# Field and photon-energy scans of an absorption tail

In a strong electric field, silicon can absorb light below its usual threshold: electron and hole tunnel for the missing energy $D$, here with help from an absorbed phonon. We calculated the strength $J$ of this process for a simplified silicon with isotropic parabolic bands and no electron–hole attraction. The tail can be scanned by changing the field or the photon energy, and one scan's slope fixes the other's.

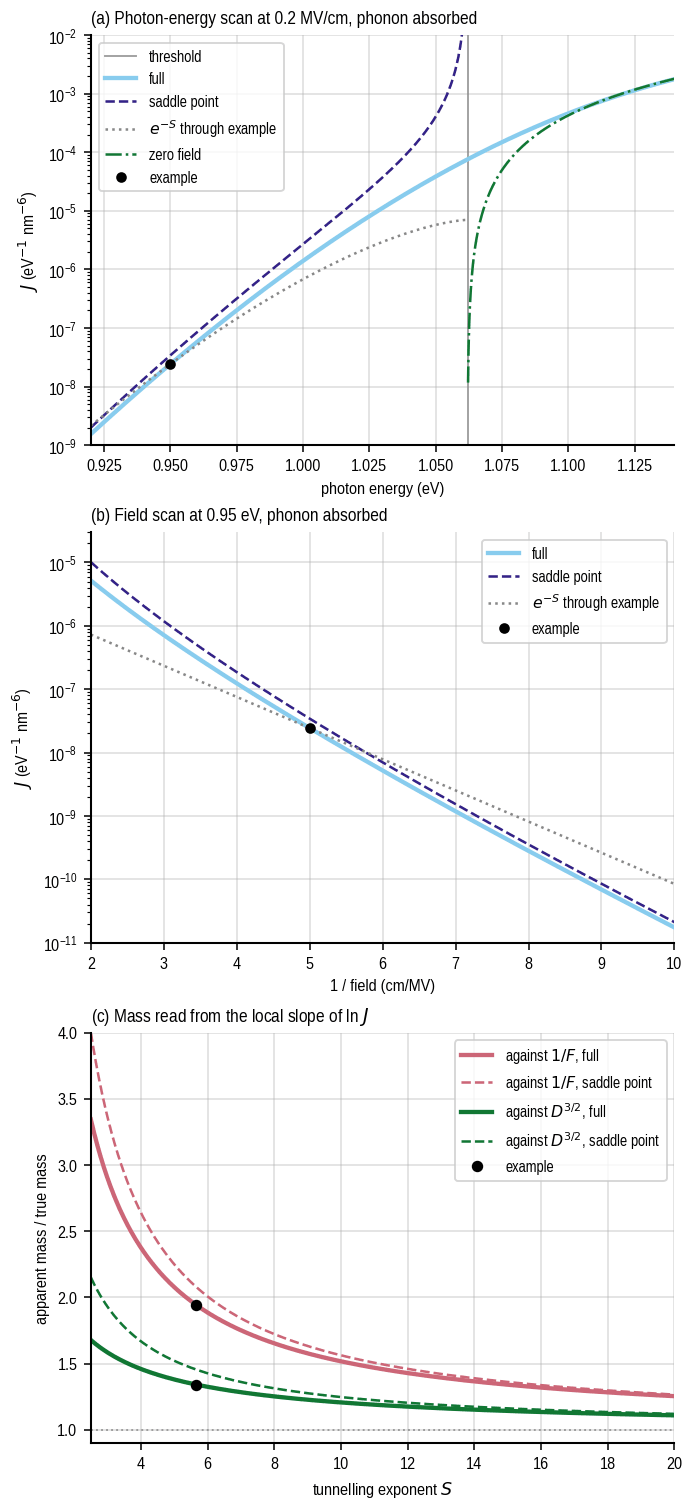

**Figure 1. Two scans through one working point.** Black dots mark 0.95 eV and 0.2 MV/cm. **(a)** $J$ against photon energy; $D$ is the distance left of the threshold line. **(b)** $J$ against inverse field. "Full" is the model's complete result, "saddle point" its approximation for large tunnelling exponent $S$, and the dotted line $e^{-S}$ alone, matched at the dot. **(c)** Mass inferred by crediting the whole local slope to $e^{-S}$, divided by the true reduced mass $\mu$ of the electron–hole pair.

The link comes from how the field force $F$ enters. In this model $J$ equals $F^{4/3}$ times a function of $S$ alone, with $S\propto\sqrt{\mu}\,D^{3/2}/F$. In panel (b), the light-blue curve falls from about $1.2\times10^{-7}$ to $5\times10^{-9}$ between 4 and 6 cm/MV. That is a drop of 3.2 in $\ln J$, or 1.6 per cm/MV. Multiplied by the dot's position, 5 cm/MV, it means that a 1% stronger field raises $J$ by about 8%. The factor $F^{4/3}$ supplies 4/3 of this 8; the rest acts through $S$. Because $S$ contains $D^{3/2}$, a 1% smaller deficit must raise $J$ by $\tfrac32(8-\tfrac43)=10\%$. With $D=0.112$ eV, the predicted photon-energy step for a tenfold change in $J$ is $0.112\times\ln 10/10\approx0.026$ eV. Panel (a) tests this: find where the light-blue curve lies ten times below and ten times above the dot, and halve the horizontal distance between them.

The same link explains why the scans report different masses in panel (c). Only the field scan picks up the extra $F^{4/3}$, so its solid curve lies higher. Take the square roots of the two dots' heights and subtract: the difference is $4/(3S)$, or 0.24 at $S=5.66$. Since $S$ itself grows as $\sqrt{\mu}$, the difference between the square roots of the two apparent masses depends only on $F$ and $D$. It can test the model, but it carries no information about the mass. In real silicon, electron–hole attraction would raise $J$ by an estimated factor of about 30 and reduce the field-scan slope, so these mass corrections cannot be applied directly to measured data.